# Thermal rounding of the chemical potential step

Removing an electron from a small island costs the ionization energy $I$, and adding one releases the electron affinity $A$. At zero temperature the chemical potential $\mu$ jumps from $-I$ to $-A$ as the mean electron number $N$ passes through an integer. At finite temperature the jump becomes a smooth curve. We derive this curve twice: by minimizing the free energy of density functional theory, and by balancing tunnelling rates between the island and a lead.

## Conventions and result

The island holds $N_0+j$ electrons, where $N_0$ is an integer and $j=-1,0,+1$. The states with a given $j$ form a *charge sector*, marked by the subscript $-$, $0$ or $+$. Sector $j$ has discrete eigenstates $a$ with energies $E_{ja}$, the lowest being $E_j$. An electron at rest in vacuum has zero energy. We define

$$I=E_--E_0,\qquad A=E_0-E_+,\qquad \Delta=I-A,$$

and take the gap $\Delta$ to be positive. With Boltzmann's constant $k$ and $\beta=1/kT$, each sector has the statistical weight

$$g_j=\sum_a e^{-\beta(E_{ja}-E_j)}, \tag{1}$$

which we take to be finite. If a sector is represented by its ground level alone, $g_j$ is the degeneracy of that level.

The probability of sector $j$ is $p_j$, and the mean excess electron number is $n=N-N_0=p_+-p_-$. Derivatives are taken at fixed temperature and fixed island energies. Two abbreviations will recur:

$$\mu_0=-\frac{I+A}{2}+\frac{kT}{2}\ln\frac{g_-}{g_+}, \tag{2}$$

$$\varepsilon=\frac{\sqrt{g_+g_-}}{g_0}\,e^{-\beta\Delta/2}. \tag{3}$$

We shall show that at $N=N_0$ the chemical potential equals $\mu_0$ and has the slope

$$\left.\frac{d\mu}{dN}\right|_{N_0}=kT\left(1+\frac{1}{2\varepsilon}\right)=kT+\frac{kT\,g_0\,e^{\beta(I-A)/2}}{2\sqrt{g_+g_-}}. \tag{4}$$

The exponential term makes up the fraction $1/(1+2\varepsilon)$ of this slope, so it dominates when $\varepsilon\ll1$. The whole curve is

$$n=\frac{2\varepsilon\sinh x}{1+2\varepsilon\cosh x},\qquad x=\beta(\mu-\mu_0). \tag{5}$$

## Route 1: minimizing the free energy at fixed electron number

Here $N$ is prescribed, and $\mu$ is obtained as the derivative of a free energy.

### Step 1: from the density functional to a function of N

Let $\hat K$ be the kinetic energy of the electrons and $\hat U$ their interaction. In constrained-search form, Mermin's functional of the electron density $\rho(\mathbf r)$ is

$$F_T[\rho]=\min_{\hat\Gamma\to\rho}\operatorname{Tr}\hat\Gamma\left(\hat K+\hat U+kT\ln\hat\Gamma\right).$$

The search runs over normalized statistical operators $\hat\Gamma$ that yield $\rho$, here confined to the three sectors. In an external potential $v(\mathbf r)$ the free energy at mean number $N$ is

$$F(N)=\min_{\int\rho\,d^3r=N}\left\{F_T[\rho]+\int v\rho\,d^3r\right\}.$$

The chemical potential is the Lagrange multiplier of the number constraint, so $\mu=dF/dN$.

Searching over all operators with a given density, and then over all densities with a given $N$, is one search over all operators with that $N$. With the full island Hamiltonian $\hat H$ and the number operator $\hat N$,

$$F(N)=\min_{\operatorname{Tr}\hat\Gamma\hat N=N}\operatorname{Tr}\hat\Gamma\left(\hat H+kT\ln\hat\Gamma\right). \tag{6}$$

### Step 2: minimizing within each sector

Write $\hat\Gamma$ in the common eigenbasis of $\hat H$ and $\hat N$. Deleting its off-diagonal elements changes neither the energy nor the electron number, and by the concavity of the von Neumann entropy it cannot lower the entropy. We may therefore search among diagonal operators.

Write their elements as $p_jq_{ja}$, where $q_{ja}$ is the probability of state $a$ given sector $j$, so that $\sum_aq_{ja}=1$. The trace in (6) becomes

$$\sum_jp_j\left[kT\ln p_j+\sum_aq_{ja}\left(E_{ja}+kT\ln q_{ja}\right)\right].$$

Introduce the normalized distribution $\bar q_{ja}=e^{-\beta(E_{ja}-E_j)}/g_j$. Substituting $E_{ja}=E_j-kT\ln(g_j\bar q_{ja})$ turns the inner sum into

$$E_j-kT\ln g_j+kT\sum_aq_{ja}\ln\frac{q_{ja}}{\bar q_{ja}}.$$

By Gibbs' inequality the last term is non-negative, and it vanishes at $q_{ja}=\bar q_{ja}$. Each sector thus enters through its free energy $\phi_j=E_j-kT\ln g_j$, and what remains to be minimized is

$$\Phi=\sum_jp_j\left(\phi_j+kT\ln p_j\right). \tag{7}$$

### Step 3: minimizing over the sector probabilities

Normalization and the prescribed $n$ leave one free variable among the three probabilities. We choose $s=p_++p_-$, the probability that the island does not hold $N_0$ electrons:

$$p_\pm=\frac{s\pm n}{2},\qquad p_0=1-s,\qquad |n|\le s\le1.$$

The sum $\sum_jp_j\phi_j$ is linear in $n$ and $s$. By (2) and (3), its two coefficients are

$$\frac{\phi_+-\phi_-}{2}=\mu_0,\qquad \frac{\phi_++\phi_-}{2}-\phi_0=-kT\ln\varepsilon.$$

Hence

$$\Phi(s,n)=\phi_0+\mu_0n-kT\,s\ln\varepsilon+kT\sum_jp_j\ln p_j. \tag{8}$$

Differentiate with respect to $s$. The constants from the derivatives of $p_j\ln p_j$ cancel, because the probabilities have a fixed sum:

$$\frac{\partial\Phi}{\partial s}=\frac{kT}{2}\ln\frac{p_+p_-}{\varepsilon^2p_0^2},\qquad \frac{\partial^2\Phi}{\partial s^2}=kT\left(\frac{1}{4p_+}+\frac{1}{4p_-}+\frac{1}{p_0}\right).$$

For $|n|<1$ the first derivative runs from $-\infty$ at $s=|n|$ to $+\infty$ at $s=1$, and the second derivative is positive. There is therefore a single minimum $s(n)$, which lies inside the interval and depends smoothly on $n$. It obeys

$$p_+p_-=\varepsilon^2p_0^2. \tag{9}$$

### Step 4: differentiating with respect to N

The free energy is $F=\Phi(s(n),n)$. Since $\partial\Phi/\partial s=0$ at the minimum, the change of $s$ with $n$ drops out of the first derivative:

$$\mu=\frac{\partial\Phi}{\partial n}=\mu_0+\frac{kT}{2}\ln\frac{p_+}{p_-}=\mu_0+kT\operatorname{artanh}\frac{n}{s(n)}. \tag{10}$$

At $n=0$ the last term vanishes, so $\mu=\mu_0$. At this point (9) reads $s/2=\varepsilon(1-s)$, with the solution

$$s_0=\frac{2\varepsilon}{1+2\varepsilon}. \tag{11}$$

To first order in $n$, the last term of (10) is $kT\,n/s_0$. The slope at the integer is thus $kT/s_0$, which is (4).

For the whole curve, (10) gives $p_+/p_-=e^{2x}$. Together with (9) this yields $p_\pm=\varepsilon p_0e^{\pm x}$, and normalization gives $p_0=1/(1+2\varepsilon\cosh x)$. The difference $p_+-p_-$ is then (5).

## Route 2: balancing the tunnelling rates

Here a lead with Fermi level $\mu_L$ is prescribed, and $N$ is obtained from the stationary state of a rate equation. No free energy is minimized, and no result of Route 1 is used.

### Step 1: rates between individual states

The lead is a reservoir of independent electrons with the Fermi occupation

$$f(\omega)=\frac{1}{e^{\beta(\omega-\mu_L)}+1},$$

where $\omega$ and $\mu_L$ are measured from the same zero as the island energies. This function satisfies

$$f(\omega)=\left[1-f(\omega)\right]e^{-\beta(\omega-\mu_L)}. \tag{12}$$

An electron that tunnels in takes the island from state $a$ of sector $j$ to state $b$ of sector $j+1$. Energy conservation fixes its energy in the lead at $\omega_{ab}=E_{j+1,b}-E_{ja}$.

We treat the tunnelling in lowest order, by Fermi's golden rule. Entry needs a filled lead state and has the rate $\gamma_{ab}f(\omega_{ab})$. The reverse process needs an empty lead state and has the rate $\gamma_{ab}[1-f(\omega_{ab})]$. The factor $\gamma_{ab}$ contains the squared tunnelling matrix element and the density of lead states at $\omega_{ab}$. It is the same in both directions because the tunnelling Hamiltonian is Hermitian.

### Step 2: rates between sectors

We assume that between tunnelling events the island relaxes, at fixed charge, to the temperature of the lead. State $a$ of sector $j$ then has the conditional probability $\bar q_{ja}=e^{-\beta(E_{ja}-E_j)}/g_j$. Averaging over initial states and summing over final states gives

$$R_{j\to j+1}=\sum_{a,b}\bar q_{ja}\,\gamma_{ab}\,f(\omega_{ab}),$$

$$R_{j+1\to j}=\sum_{a,b}\bar q_{j+1,b}\,\gamma_{ab}\left[1-f(\omega_{ab})\right].$$

Compare the two sums term by term. When (12) is inserted, the energy $E_{ja}$ cancels from the exponent, leaving

$$\bar q_{ja}f(\omega_{ab})=\frac{g_{j+1}}{g_j}\,e^{-\beta(E_{j+1}-E_j-\mu_L)}\;\bar q_{j+1,b}\left[1-f(\omega_{ab})\right].$$

The leading factor depends on neither $a$ nor $b$, so it comes out of the sum. Provided that at least one $\gamma_{ab}$ is nonzero,

$$\frac{R_{j\to j+1}}{R_{j+1\to j}}=\frac{g_{j+1}}{g_j}\,e^{-\beta(E_{j+1}-E_j-\mu_L)}. \tag{13}$$

The properties of the tunnel barrier have cancelled from this ratio.

### Step 3: the stationary state

Electrons tunnel one at a time, so each outer sector exchanges probability with the central one:

$$\frac{dp_+}{dt}=R_{0\to+}\,p_0-R_{+\to0}\,p_+,\qquad \frac{dp_-}{dt}=R_{0\to-}\,p_0-R_{-\to0}\,p_-.$$

Set both derivatives to zero. Then use (13) with $E_+-E_0=-A$ for the first equation and $E_0-E_-=-I$ for the second. The ratios $r_\pm=p_\pm/p_0$ are

$$r_+=\frac{g_+}{g_0}\,e^{\beta(A+\mu_L)},\qquad r_-=\frac{g_-}{g_0}\,e^{-\beta(I+\mu_L)}, \tag{14}$$

and the mean excess number is

$$n=\frac{r_+-r_-}{1+r_++r_-}. \tag{15}$$

The island has $N=N_0$ when $r_+=r_-$. Taking logarithms, this condition becomes

$$2\beta\mu_L=-\beta(I+A)+\ln\frac{g_-}{g_+},$$

that is, $\mu_L=\mu_0$. The product $r_+r_-$ is independent of $\mu_L$ and equals $\varepsilon^2$, so both ratios equal $\varepsilon$ at this point. Away from it, $r_\pm=\varepsilon e^{\pm\beta(\mu_L-\mu_0)}$, and (15) becomes (5) with $\mu_L$ in place of $\mu$.

### Step 4: the response to the lead

By (14), $p_j$ is proportional to $e^{\beta j\mu_L}$, divided by a normalizing sum. Differentiation gives $dp_j/d\mu_L=\beta(j-n)p_j$. Multiplying by $j$ and summing,

$$\frac{dN}{d\mu_L}=\beta\left(\sum_jj^2p_j-n^2\right). \tag{16}$$

The bracket is the variance of the electron number. At $n=0$ it equals $p_++p_-=2\varepsilon/(1+2\varepsilon)$, and the reciprocal of (16) is (4). The step is therefore steep when charge fluctuations are rare.

The variance is positive, so $n$ rises strictly with $\mu_L$, and each $n$ belongs to one value of $\mu_L$. As both routes give the same curve, the Fermi level of the lead equals the island's $dF/dN$ in the stationary state. We write $\mu$ for both from here on.

## The width of the step

To solve (5) for $\mu$, rearrange it as $n=2\varepsilon(\sinh x-n\cosh x)$. With $n=\tanh\theta$, the bracket equals $\sqrt{1-n^2}\,\sinh(x-\theta)$. Therefore

$$\mu=\mu_0+kT\left[\operatorname{artanh}n+\operatorname{arsinh}\frac{n}{2\varepsilon\sqrt{1-n^2}}\right]. \tag{17}$$

**The core.** Let $\varepsilon\to0$ with $n/\varepsilon$ fixed. Then (17) reduces to

$$\mu-\mu_0=kT\operatorname{arsinh}\frac{n}{2\varepsilon}.$$

The curve is linear for $|n|\ll2\varepsilon$ and logarithmic for $|n|\gg2\varepsilon$. Its steep core thus has the half-width $2\varepsilon$, which is of order $e^{-\beta(I-A)/2}$. Between the centre and the edge of the core, $\mu$ changes by 0.881 $kT$.

**The wings.** For $2\varepsilon\ll|n|<1$ we use $\operatorname{arsinh}z\simeq\ln2z$ at large $z$. Inserting (2) and (3) into (17) gives

$$\mu\simeq-A+kT\ln\frac{g_0\,n}{g_+(1-n)}\qquad(n>0),$$

$$\mu\simeq-I-kT\ln\frac{g_0\,|n|}{g_-(1-|n|)}\qquad(n<0).$$

As $T\to0$ the weights tend to the ground-level degeneracies and $\varepsilon$ tends to zero. At fixed $n$, $\mu$ then tends to $-A$ above the integer and to $-I$ below it. This is the zero-temperature jump of height $\Delta$.

**The tangent width.** The tangent at the integer rises by $\Delta$ over the interval

$$w_t=\frac{\Delta}{(d\mu/dN)_{N_0}}=\beta\Delta\,\frac{2\varepsilon}{1+2\varepsilon}. \tag{18}$$

For small $\varepsilon$ this has the same exponential factor as the core, with the additional prefactor $\beta\Delta$.

**The width for a given part of the jump.** Let $\mu$ run from $\mu_0-\eta\Delta/2$ to $\mu_0+\eta\Delta/2$, with $0<\eta<1$. By (5), $N$ changes by

$$w(\eta)=\frac{4\varepsilon\sinh(\eta\beta\Delta/2)}{1+2\varepsilon\cosh(\eta\beta\Delta/2)}\simeq\frac{2\sqrt{g_+g_-}}{g_0}\,e^{-(1-\eta)\beta\Delta/2}. \tag{19}$$

The last form holds for $\beta\Delta\to\infty$ at fixed $\eta$ and fixed weights. The scale $e^{-\beta\Delta/2}$ thus describes the centre of the step. A fixed fraction $\eta$ of the jump needs a wider interval, whose exponent is reduced by the factor $1-\eta$.

## A Coulomb-blockaded aluminium island at 1 K

We model the island as a normal metal with no pairing energy and with a constant total capacitance $C$:

$$E_j=E_0-jW+\frac{j^2e^2}{2C}.$$

Here $e$ is the elementary charge. For $W$ we take the work function of Al(100), 4.31 eV (compiled value, Tran 2019). We assume $C$ = 100 aF, and we assume the same excitation spectrum in every sector, so that $g_-=g_0=g_+$. The numbers below are those of this model.

The energies give $I=W+e^2/2C$ and $A=W-e^2/2C$. Hence $\mu_0=-W$ and $\Delta=e^2/C$: the work function places the step, and the capacitance sets its height.

The gap is 1.60 meV and $kT$ is 0.0862 meV, so $\beta\Delta$ = 18.6 and $\varepsilon$ = 9.18 × 10⁻⁵. By (4), the slope at the integer is 470 meV per electron. Equation (17) gives the following points; negative $n$ reverses the sign of $\mu-\mu_0$.

| $n$ | $\mu-\mu_0$ (meV) | $(\mu-\mu_0)/(\Delta/2)$ |
|---|---|---|
| 1.00 × 10⁻⁴ | 0.0449 | 0.0561 |
| 0.00100 | 0.207 | 0.258 |
| 0.0100 | 0.405 | 0.506 |
| 0.100 | 0.612 | 0.764 |
| 0.500 | 0.801 | 1.00 |

The core extends to $|n|$ = 1.84 × 10⁻⁴ and contains 9.5 percent of the jump. By the full form of (19), half of the jump takes an interval of 0.0190 electrons, and nine tenths take 0.566 electrons.

The tangent width, $w_t$ = 0.00341, has an electrical meaning. A small change $\delta V$ in the lead potential, at fixed island energies, shifts $\mu$ by $-e\,\delta V$. The island charge $-eN$ then changes by $e^2(dN/d\mu)\,\delta V$. With $\Delta=e^2/C$ and (18), this differential capacitance at the integer is

$$e^2\frac{dN}{d\mu}=C\,w_t,$$

which is 0.341 aF for the model island.

Since $\varepsilon=\exp(-e^2/2CkT)$, doubling the capacitance or the temperature replaces $\varepsilon$ by its square root. For four assumed capacitances at 1 K:

| $C$ (aF) | $\beta\Delta$ | $\varepsilon$ | $d\mu/dN$ (meV) | $w_t$ |
|---|---|---|---|---|
| 50 | 37.2 | 8.42 × 10⁻⁹ | 5.12 × 10⁶ | 6.26 × 10⁻⁷ |
| 100 | 18.6 | 9.18 × 10⁻⁵ | 470 | 0.00341 |
| 200 | 9.30 | 0.00958 | 4.58 | 0.175 |
| 400 | 4.65 | 0.0979 | 0.526 | 0.761 |

In the last row, the first term $kT$ of (4) supplies 16 percent of the slope.

The excess number $n$ runs through the integer in the figure, which shows $\mu-\mu_0$ from (17) for the four capacitances at 1 K, each in units of its own half gap $\Delta/2$. At 50 aF the curve is almost vertical at $n=0$, and its wings stay near the zero-temperature values $-I$ and $-A$. As $C$ grows and $\beta\Delta$ falls, the core widens, until at 400 aF the step has become a gradual rise.

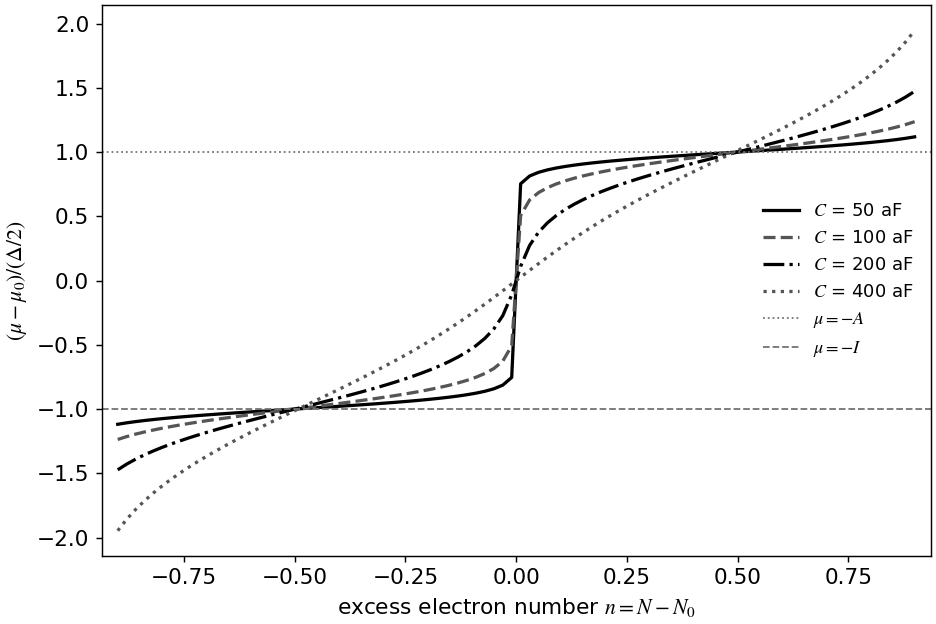

The effect of further charge states can be calculated within this model. Equations (13) and (16) hold for a longer chain of sectors as well, and at $\mu=\mu_0$ they give $p_j\propto\varepsilon^{j^2}$. Admitting $j=\pm2$ changes the variance to $(2\varepsilon+8\varepsilon^4)/(1+2\varepsilon+2\varepsilon^4)$. This raises $dN/d\mu$ by the fraction

$$\frac{4\varepsilon^3+6\varepsilon^4}{1+2\varepsilon+2\varepsilon^4},$$

which is 3.1 × 10⁻¹² at 100 aF and 0.0036 at 400 aF.

## What each route assumes

**Both routes** confine the island to three charge sectors with discrete spectra and finite weights $g_j$. They use the eigenstates of the uncoupled island, with energies that do not depend on $N$ or $\mu$, and a single temperature $T>0$. Both read a fractional $N$ as an average over integer charge states. Neither needs $\beta\Delta$ to be large in order to reach (2), (4) and (5). The condition $\varepsilon\ll1$ enters when the term $kT$ is dropped from (4) and when the curve is divided into a core and wings.

**Route 1** assumes thermal equilibrium in the form of a variational principle: the state minimizes the energy minus $T$ times the von Neumann entropy at fixed mean electron number. It defines $\mu$ as $dF/dN$. It needs no model of the lead or the barrier, and it derives the Boltzmann distribution within each sector. Its $I$, $A$ and $g_j$ belong to the interacting Hamiltonian $\hat H$, because the search in (6) runs over many-electron states.

**Route 2** assumes a lead of independent electrons with a Fermi distribution, and it defines $\mu$ as the Fermi level of that lead. It describes the island by probabilities without coherence between states. These evolve by single-electron tunnelling at golden-rule rates, with a nonzero rate between neighbouring sectors. It takes the Boltzmann distribution within each sector as a premise, and it derives the distribution among sectors from stationarity. It needs no entropy functional, and its result is independent of the values of the couplings $\gamma_{ab}$.